# Diffusive opening of a film crack on a viscous underlayer

## Premises and conventions

I consider an elastic film of thickness $h$ on a viscous layer of thickness $H$, which rests on a rigid substrate. The coordinates $x$ and $y$ lie in the plane of the film, and $z$ is the height above the substrate. Greek indices run over $x$ and $y$, repeated indices are summed, and tension is positive. The in-plane displacement $u_\alpha(x,y,t)$ is measured from the stressed, uncracked state. My results hold under five premises.

1. **Film.** It is unbounded in its plane, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $0\le\nu<1/2$. It stays flat, its strains are small, and it is in plane stress, with a displacement that is uniform through its thickness. Before cracking it carries a uniform equibiaxial tension $\sigma>0$.
2. **Layer.** It is Newtonian, with constant viscosity $\eta$ and constant thickness $H$, and it slips on neither the film nor the substrate. I describe it by the shear-lag law: its in-plane velocity varies linearly with $z$. Pressure-driven flow and vertical motion are not part of the model.
3. **Inertia.** I omit the inertia of both film and layer.
4. **Crack.** At $t=0$ a crack appears on $y=0$ through the whole thickness of the film and leaves the layer intact. Afterwards its extent is fixed, and its faces stay apart and carry no traction. The *long crack* occupies the whole $x$ axis. The *semi-infinite crack* occupies $x<0$, with its tip at the origin.
5. **Far field and tip.** The displacement and its gradient decay with distance from the crack, fast enough for boundary integrals there to vanish. Far behind the tip of the semi-infinite crack the field tends to that of the long crack. Near the tip the displacement is bounded and the elastic energy is finite.

I write

$$E'=\frac{E}{1-\nu^2}.$$

The opening $\delta$ is the full separation of the two faces, $u_y(y=0^+)-u_y(y=0^-)$. The stress intensity factor $K$ is defined by $\sigma_{yy}\to K/\sqrt{2\pi x}$ as $x\to0^+$ on $y=0$.

## The equation of motion

The strain measured from the uncracked state is

$$\varepsilon_{\alpha\beta}=\tfrac12\left(\partial_\alpha u_\beta+\partial_\beta u_\alpha\right).$$

Hooke's law in plane stress gives the change of stress, which I add to the initial tension:

$$\sigma_{\alpha\beta}=\sigma\,\delta_{\alpha\beta}+E'\left[(1-\nu)\,\varepsilon_{\alpha\beta}+\nu\,\varepsilon_{\gamma\gamma}\,\delta_{\alpha\beta}\right].\tag{1}$$

Here $\delta_{\alpha\beta}$, with indices, is the Kronecker symbol.

By premise 2 the velocity in the layer rises linearly from zero at $z=0$ to the velocity of the film at $z=H$, so it equals $(z/H)\,\partial_t u_\alpha$. The shear stress is $\eta$ times its gradient in $z$:

$$\tau_\alpha=\frac{\eta}{H}\,\partial_t u_\alpha.\tag{2}$$

The layer resists the motion, so it exerts the force $-\tau_\alpha$ per unit area on the underside of the film. The stresses on the edges of a film element contribute $h\,\partial_\beta\sigma_{\alpha\beta}$ per unit area. Without inertia the two forces sum to zero:

$$h\,\partial_\beta\sigma_{\alpha\beta}=\frac{\eta}{H}\,\partial_t u_\alpha.\tag{3}$$

I insert (1) into (3). The uniform tension has no divergence, and the strain obeys $\partial_\beta\varepsilon_{\alpha\beta}=\tfrac12(\nabla^2u_\alpha+\partial_\alpha\partial_\gamma u_\gamma)$. Collecting terms gives

$$\partial_t u_\alpha=D\left[\frac{1-\nu}{2}\,\nabla^2u_\alpha+\frac{1+\nu}{2}\,\partial_\alpha\partial_\gamma u_\gamma\right],\qquad D=\frac{E'hH}{\eta}.\tag{4}$$

The coefficient $D$ has the dimension of length squared per time. It is the ratio of the stretching stiffness $E'h$ of the film to the drag coefficient $\eta/H$ of the layer. From it I form the length

$$\ell(t)=\sqrt{Dt}.$$

### Initial condition

The power dissipated per unit area is $\tau_\alpha\partial_tu_\alpha=(\eta/H)|\partial_t\mathbf u|^2$. By the Cauchy–Schwarz inequality, a displacement $\Delta\mathbf u$ made in a time $\Delta t$ dissipates at least $\eta|\Delta\mathbf u|^2/(H\Delta t)$ per unit area. This bound diverges as $\Delta t\to0$, whereas the film stores a finite energy per unit area. The film therefore cannot jump when the crack appears, and the initial condition is

$$u_\alpha(x,y,0)=0.\tag{5}$$

### Uniqueness

Let $d_\alpha$ be the difference of two solutions for the same crack, taken to be square-integrable and of finite elastic energy, and let $e_{\alpha\beta}$ be its strain. It satisfies (1) and (3) with $\sigma=0$, has traction-free faces and vanishes at $t=0$. I multiply (3) by $d_\alpha$ and integrate by parts over the film. The boundary terms vanish by premises 4 and 5, which leaves

$$\frac{\eta}{2H}\frac{d}{dt}\int|\mathbf d|^2\,dA=-hE'\int\left[(1-\nu)\,e_{\alpha\beta}e_{\alpha\beta}+\nu\,(e_{\gamma\gamma})^2\right]dA\le0.$$

The integral of $|\mathbf d|^2$ is non-negative, starts at zero and cannot grow, so it remains zero. The solution is thus unique in this class. For the long crack the same argument applies per unit crack length.

## The long crack

### Reduction to one dimension

The long crack is unchanged by translation along $x$ and by the reflections $x\to-x$ and $y\to-y$. I therefore set $u_x=0$ and $u_y=v(y,t)$, with $v$ odd in $y$, and work on the side $y>0$. Equation (1) becomes

$$\sigma_{yy}=\sigma+E'\,\partial_yv,\qquad\sigma_{xx}=\sigma+\nu E'\,\partial_yv,\qquad\sigma_{xy}=0.\tag{6}$$

The two terms in the bracket of (4) now contain the same derivative, and their coefficients add to one. The problem is a diffusion equation with a prescribed gradient at the face:

$$\partial_tv=D\,\partial_y^2v,\qquad\partial_yv(0^+,t)=-\frac{\sigma}{E'},\qquad v(y,0)=0,\qquad v(\infty,t)=0.\tag{7}$$

The condition at the face is $\sigma_{yy}=0$, written with (6).

### The stress

Differentiating (7) with respect to $y$ shows that $\sigma_{yy}$ obeys the same diffusion equation. It equals $\sigma$ initially and at infinity, and it is zero at the face. I try the form

$$\sigma_{yy}=\sigma f(\xi),\qquad\xi=\frac{y}{2\sqrt{Dt}}.$$

Since $\partial_t\xi=-\xi/(2t)$ and $\partial_y\xi=1/(2\sqrt{Dt})$, the diffusion equation turns into $-\xi f'/(2t)=f''/(4t)$, that is,

$$f''+2\xi f'=0,\qquad f(0)=0,\qquad f(\infty)=1.$$

The condition at $\xi=\infty$ covers both the initial state and the far field. One integration gives $f'\propto e^{-\xi^2}$. A second integration, with the two boundary values, gives the error function $\operatorname{erf}\xi=(2/\sqrt\pi)\int_0^\xi e^{-q^2}dq$. With $\operatorname{erfc}\xi=1-\operatorname{erf}\xi$, the stresses (6) are

$$\sigma_{yy}=\sigma\operatorname{erf}\xi,\qquad\sigma_{xx}=\sigma\left(1-\nu\operatorname{erfc}\xi\right).\tag{8}$$

The relaxed zone on each side thus widens in proportion to $\ell$. At $y=2\ell$ the stress normal to the crack is the fraction 0.843 of its initial value. At the face the stress parallel to the crack keeps the value $(1-\nu)\sigma$.

### The displacement and the opening

By (6) and (8) the strain is $\partial_yv=-(\sigma/E')\operatorname{erfc}\xi$. I integrate it inward from infinity, where $v$ vanishes, using $dy=2\sqrt{Dt}\,d\xi$:

$$v=\frac{2\sigma\sqrt{Dt}}{E'}\int_\xi^\infty\operatorname{erfc}q\,dq.$$

The derivative of $\operatorname{erfc}q$ is $-(2/\sqrt\pi)e^{-q^2}$, so integration by parts yields

$$v(y,t)=\frac{2\sigma\sqrt{Dt}}{E'}\left[\frac{e^{-\xi^2}}{\sqrt\pi}-\xi\operatorname{erfc}\xi\right].\tag{9}$$

Direct differentiation of (9) gives

$$\partial_tv=\frac{\sigma}{E'}\sqrt{\frac{D}{\pi t}}\;e^{-\xi^2}=D\,\partial_y^2v.\tag{10}$$

Moreover $v\to0$ as $t\to0$ at every $y\ge0$, so (9) meets all the conditions in (7). At the face the bracket in (9) equals $1/\sqrt\pi$, and each face retreats by $2(\sigma/E')\sqrt{Dt/\pi}$. The two faces move in opposite directions, so the opening is

$$\boxed{\;\delta(t)=4\,\frac{\sigma}{E'}\sqrt{\frac{Dt}{\pi}}=4\sigma\sqrt{\frac{hHt}{\pi E'\eta}}\;}\tag{11}$$

The strain $\partial_yv$ stays between $-\sigma/E'$ and zero at all times. The opening therefore grows because the zone that has contracted becomes wider, while the strain at the face is constant.

### Force and energy balance

From (2) and (10), with $\eta/H=E'h/D$, the shear stress in the layer is

$$\tau_y=\frac{\sigma h}{\sqrt{\pi Dt}}\;e^{-\xi^2}.\tag{12}$$

The Gaussian integral gives $\int_0^\infty\tau_y\,dy=\sigma h$. At every $t>0$ the total drag on one half of the film thus equals the force per unit length that the crack has ceased to transmit.

The elastic energy per unit volume changes by $\sigma\,\partial_yv+\tfrac12E'(\partial_yv)^2$, which by (6) equals $(\sigma_{yy}^2-\sigma^2)/(2E')$. The energy released per unit crack length, counting both sides, is then

$$\mathcal U=\frac{2h\sigma^2\sqrt{Dt}}{E'}\int_0^\infty\left(1-\operatorname{erf}^2\xi\right)d\xi.$$

Two integrations by parts turn the integral into

$$\frac{4}{\sqrt\pi}\int_0^\infty\xi\,e^{-\xi^2}\operatorname{erf}\xi\,d\xi=\frac4\pi\int_0^\infty e^{-2\xi^2}d\xi=\sqrt{\frac2\pi},$$

so that

$$\mathcal U=\frac{2h\sigma^2}{E'}\sqrt{\frac{2Dt}{\pi}}.\tag{13}$$

The power dissipated per unit crack length follows from (10):

$$2\int_0^\infty\frac{\eta}{H}\left(\partial_tv\right)^2dy=\frac{h\sigma^2}{E'}\sqrt{\frac{2D}{\pi t}}.$$

This equals $d\mathcal U/dt$. All the energy that the film releases while the long crack opens is dissipated in the layer.

## The semi-infinite crack

### The scaling of the tip intensity

I choose an arbitrary length $L$ and introduce the variables

$$X=\frac xL,\qquad Y=\frac yL,\qquad T=\frac{Dt}{L^2},\qquad U_\alpha=\frac{E'u_\alpha}{\sigma L}.$$

In these variables $D$ drops out of (4), and $\sigma$ and $E'$ drop out of the conditions on the faces. The crack occupies $X<0$ whatever the value of $L$, and the initial condition (5) is unchanged. The scaled problem therefore has the single parameter $\nu$, and by uniqueness its solution is one and the same function for every $L$. At a given time I am free to take $L=\ell(t)$, which sets $T=1$. Hence

$$u_\alpha=\frac{\sigma\ell}{E'}\,U_\alpha\!\left(\frac x\ell,\frac y\ell;\nu\right),\qquad\sigma_{\alpha\beta}=\sigma\,\Sigma_{\alpha\beta}\!\left(\frac x\ell,\frac y\ell;\nu\right),\tag{14}$$

with dimensionless functions $U_\alpha$ and $\Sigma_{\alpha\beta}$.

Let $r$ be the distance from the tip. Because the tip is stationary, a term of order $r^p$ in the displacement contributes at order $r^p$ to the right side of (3), and at order $r^{p-2}$ to the left side. The leading singular term must therefore satisfy the equilibrium equations of plane stress without drag. For traction-free faces and finite energy, that term is the Williams crack-tip field, with stresses proportional to $r^{-1/2}$. The mirror symmetry about $y=0$ selects the opening mode.

Ahead of the tip I can thus write $\Sigma_{yy}\to\kappa(\nu)/\sqrt{2\pi x/\ell}$, where $\kappa$ is a dimensionless amplitude. Comparison with the definition of $K$ gives

$$K(t)=\kappa(\nu)\,\sigma\sqrt{\ell}=\kappa(\nu)\,\sigma\,(Dt)^{1/4}.\tag{15}$$

### Transformation in time

For real $s>0$ I define Laplace transforms multiplied by $s$:

$$w_\alpha=s\int_0^\infty e^{-st}u_\alpha\,dt,\qquad S_{\alpha\beta}=s\int_0^\infty e^{-st}\sigma_{\alpha\beta}\,dt,\qquad K_s=s\int_0^\infty e^{-st}K\,dt.$$

This transformation leaves a constant unchanged. Consequently $S_{\alpha\beta}$ is given by (1), with the same $\sigma$ and with the strain $\bar\varepsilon_{\alpha\beta}$ of the field $w_\alpha$. The faces remain free of traction, and $K_s$ is the intensity factor of $S_{\alpha\beta}$. By (5) the transform of $\partial_tu_\alpha$ is $s\,w_\alpha$, so (3) becomes

$$\partial_\beta S_{\alpha\beta}=\frac{E'}{\lambda^2}\,w_\alpha,\qquad\lambda=\sqrt{\frac Ds}.\tag{16}$$

Far behind the tip the field is that of the long crack. There (16) reduces to $\partial_y^2w_y=w_y/\lambda^2$, with $\partial_yw_y=-\sigma/E'$ at the face. The decaying solution on the side $y>0$ is

$$w_y=\frac{\sigma\lambda}{E'}\,e^{-y/\lambda},\qquad w_x=0.\tag{17}$$

### A path-independent integral

I introduce the density

$$W=\sigma\,\bar\varepsilon_{\gamma\gamma}+\frac{E'}{2}\left[(1-\nu)\,\bar\varepsilon_{\alpha\beta}\bar\varepsilon_{\alpha\beta}+\nu\,(\bar\varepsilon_{\gamma\gamma})^2\right]+\frac{E'}{2\lambda^2}\,w_\alpha w_\alpha.\tag{18}$$

Its derivative with respect to $\bar\varepsilon_{\alpha\beta}$ is $S_{\alpha\beta}$. Its derivative with respect to $w_\alpha$ is $E'w_\alpha/\lambda^2$, which by (16) equals $\partial_\beta S_{\alpha\beta}$. Since $W$ has no explicit dependence on $x$ and $S_{\alpha\beta}$ is symmetric, the chain rule gives

$$\partial_xW=S_{\alpha\beta}\,\partial_\beta\partial_xw_\alpha+\left(\partial_\beta S_{\alpha\beta}\right)\partial_xw_\alpha=\partial_\beta\left(S_{\alpha\beta}\,\partial_xw_\alpha\right).$$

The vector $W\delta_{x\beta}-S_{\alpha\beta}\,\partial_xw_\alpha$ is therefore free of divergence. I take its flux through a contour $C$ that runs around the tip from the lower face to the upper face, with outward normal $n_\beta$ and arc length $a$:

$$J=\int_C\left(W\,n_x-S_{\alpha\beta}\,n_\beta\,\partial_xw_\alpha\right)da.\tag{19}$$

On the crack faces $n_x=0$ and $S_{\alpha\beta}n_\beta=0$, so no flux passes through them. By the divergence theorem, $J$ has the same value on all such contours.

**A small circle.** I let $C$ shrink onto the tip. The first term of (18) is of order $r^{-1/2}$ and the last term is bounded, while the length of the contour is $2\pi r$, so both contributions tend to zero. The surviving part of (19) is quadratic in the Williams field and is the ordinary $J$ integral of linear elasticity. Irwin's relation for plane stress gives its value:

$$J=\frac{K_s^2}{E}.\tag{20}$$

The modulus here is $E$, because the film is in plane stress. The modulus $E'$ enters (17) because the strain along the long crack is zero.

**A large rectangle.** I now move the contour far away. On the top, the bottom and the side ahead of the tip, $w_\alpha$ and its gradient vanish by premise 5, and these sides contribute nothing. On the side behind the tip $n_x=-1$ and $\partial_xw_\alpha\to0$, so the integrand is $-W$. Inserting (17) into (18), I find for $y>0$

$$W=\frac{\sigma^2}{E'}\left(-e^{-y/\lambda}+\tfrac12e^{-2y/\lambda}+\tfrac12e^{-2y/\lambda}\right).$$

The density is even in $y$, and therefore

$$J=-2\int_0^\infty W\,dy=\frac{2\sigma^2}{E'}\left(\lambda-\frac\lambda2\right)=\frac{\sigma^2\lambda}{E'}.\tag{21}$$

### The coefficient

Equating (20) and (21) gives $K_s^2=(1-\nu^2)\,\sigma^2\lambda$. The opening just behind the tip is proportional to the intensity factor, and premise 4 keeps the faces apart, so I take the positive root:

$$K_s=\sqrt{1-\nu^2}\;\sigma\left(\frac Ds\right)^{1/4}.$$

On the other hand, Euler's integral for the gamma function gives $s\int_0^\infty e^{-st}t^{1/4}dt=\Gamma(5/4)\,s^{-1/4}$. The transform of (15) is thus $K_s=\kappa\,\Gamma(5/4)\,\sigma\,(D/s)^{1/4}$. The two expressions have the same power of $s$, and their coefficients fix $\kappa=\sqrt{1-\nu^2}/\Gamma(5/4)$. The tip intensity is

$$\boxed{\;K(t)=\frac{\sqrt{1-\nu^2}}{\Gamma(5/4)}\;\sigma\,(Dt)^{1/4}\;}\tag{22}$$

with $1/\Gamma(5/4)$ equal to 1.103.

## The waiting time before the crack advances

The energy release rate at the tip is $G=K^2/E$. From (22), and then from (11),

$$G=\frac{\sigma^2\sqrt{Dt}}{\Gamma(5/4)^2\,E'}=\frac{\sqrt\pi}{4\,\Gamma(5/4)^2}\;\sigma\,\delta.\tag{23}$$

Here $\delta$ is the opening far behind the tip, and the coefficient of $\sigma\delta$ is 0.539.

I add one premise: the tip stays at rest while $G$ is below a constant fracture energy $G_c$, and it starts to advance when $G$ reaches $G_c$. According to (23), $G$ starts at zero and increases without bound. The threshold is therefore reached in a finite time for any $\sigma>0$. Solving $G=G_c$ gives the length $\ell$, the time and the opening at that moment:

$$\ell_c=\Gamma(5/4)^2\,\frac{E'G_c}{\sigma^2},\qquad t_c=\frac{\ell_c^2}{D}=\Gamma(5/4)^4\,\frac{\eta E'G_c^2}{hH\sigma^4},\qquad\delta_c=\frac{4\,\Gamma(5/4)^2}{\sqrt\pi}\,\frac{G_c}{\sigma}.\tag{24}$$

The viscosity and the two thicknesses set the waiting time, but they enter neither $\ell_c$ nor $\delta_c$. Halving the stress multiplies the waiting time by 16. Since (22) was derived for a stationary tip, under this criterion it applies for $0<t\le t_c$.

## Numerical illustration: an alumina film on a flowing thermoplastic

I model an alumina film on a thermoplastic layer that is warm enough to flow and is held at constant temperature on a rigid substrate. All the parameters below are assumed round values, so the results belong to this model and are not measured properties of either material.

| Assumed parameter | Value |
|---|---|
| Young's modulus of the film, $E$ | 200 GPa |
| Poisson's ratio of the film, $\nu$ | 0.25 |
| Film thickness, $h$ | 50 nm |
| Initial tension, $\sigma$ | 400 MPa |
| Fracture energy of the film, $G_c$ | 20 J/m² |
| Layer thickness, $H$ | 500 nm |
| Layer viscosity, $\eta$ | 1 GPa s |

These values give a modulus $E'$ of 213 GPa and, by (4), a diffusivity $D$ of 5.33 µm²/s. The strain released at the crack face, $\sigma/E'$, is 0.00187, and the coefficient $\kappa$ is 1.07. I evaluate the opening from (11), the shear stress under the face of the long crack from (12), and the intensity at the tip of the semi-infinite crack from (22).

| $t$ (s) | $\ell$ (µm) | $\delta$ (nm) | $\tau_y$ at the face (MPa) | $K$ (MPa √m) |
|---|---|---|---|---|
| 1 | 2.31 | 9.77 | 4.89 | 0.649 |
| 4 | 4.62 | 19.5 | 2.44 | 0.918 |
| 16 | 9.24 | 39.1 | 1.22 | 1.30 |
| 64 | 18.5 | 78.2 | 0.611 | 1.84 |

Each fourfold increase in time doubles the opening, halves the shear stress at the face and multiplies the tip intensity by $\sqrt2$.

The relaxed zone beside the long crack doubles in width from each tabulated time to the next, as the profiles of $\sigma_{yy}$ from (8) show for $\sigma$ = 400 MPa and $D$ = 5.33 µm²/s. Every profile rises from zero at the face toward the initial tension and reaches the fraction 0.843 of it at $y=2\ell$. The shape stays the same while the width grows as $\sqrt{Dt}$, and the opening grows in proportion to that width.

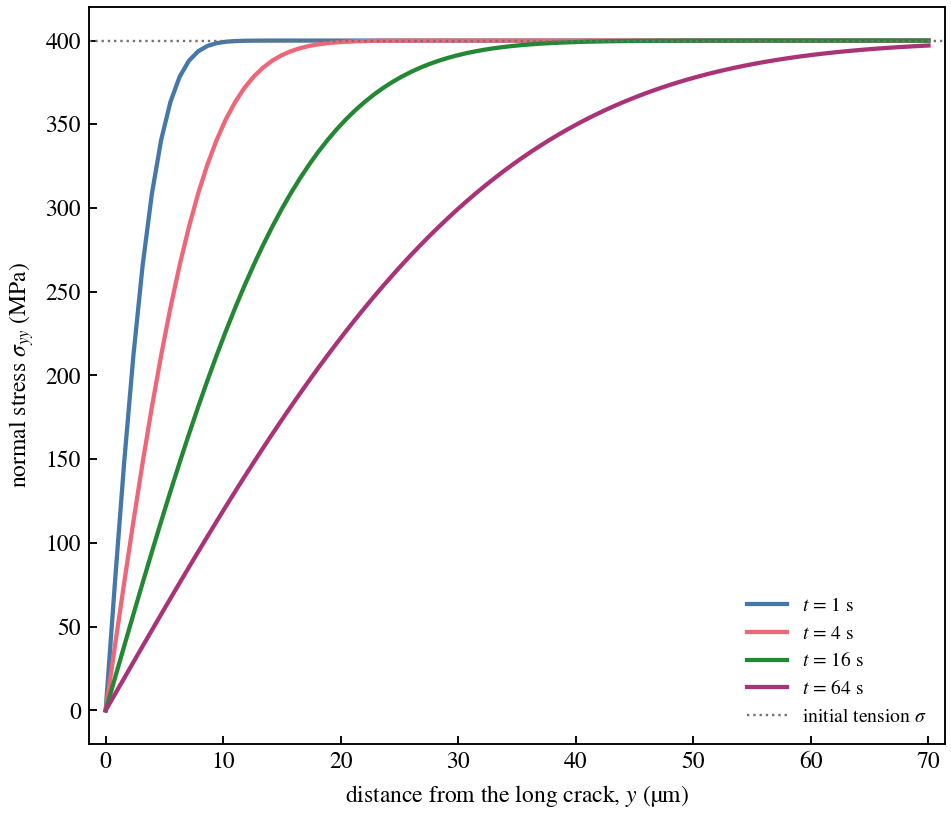

The assumed fracture energy corresponds to a critical intensity $\sqrt{EG_c}$ of 2 MPa √m. All four tabulated intensities lie below it, so the tip is stationary at those times. By (24) the model crack starts to advance after 90.0 s, when $\ell$ has reached 21.9 µm and the faces far behind the tip stand 92.7 nm apart.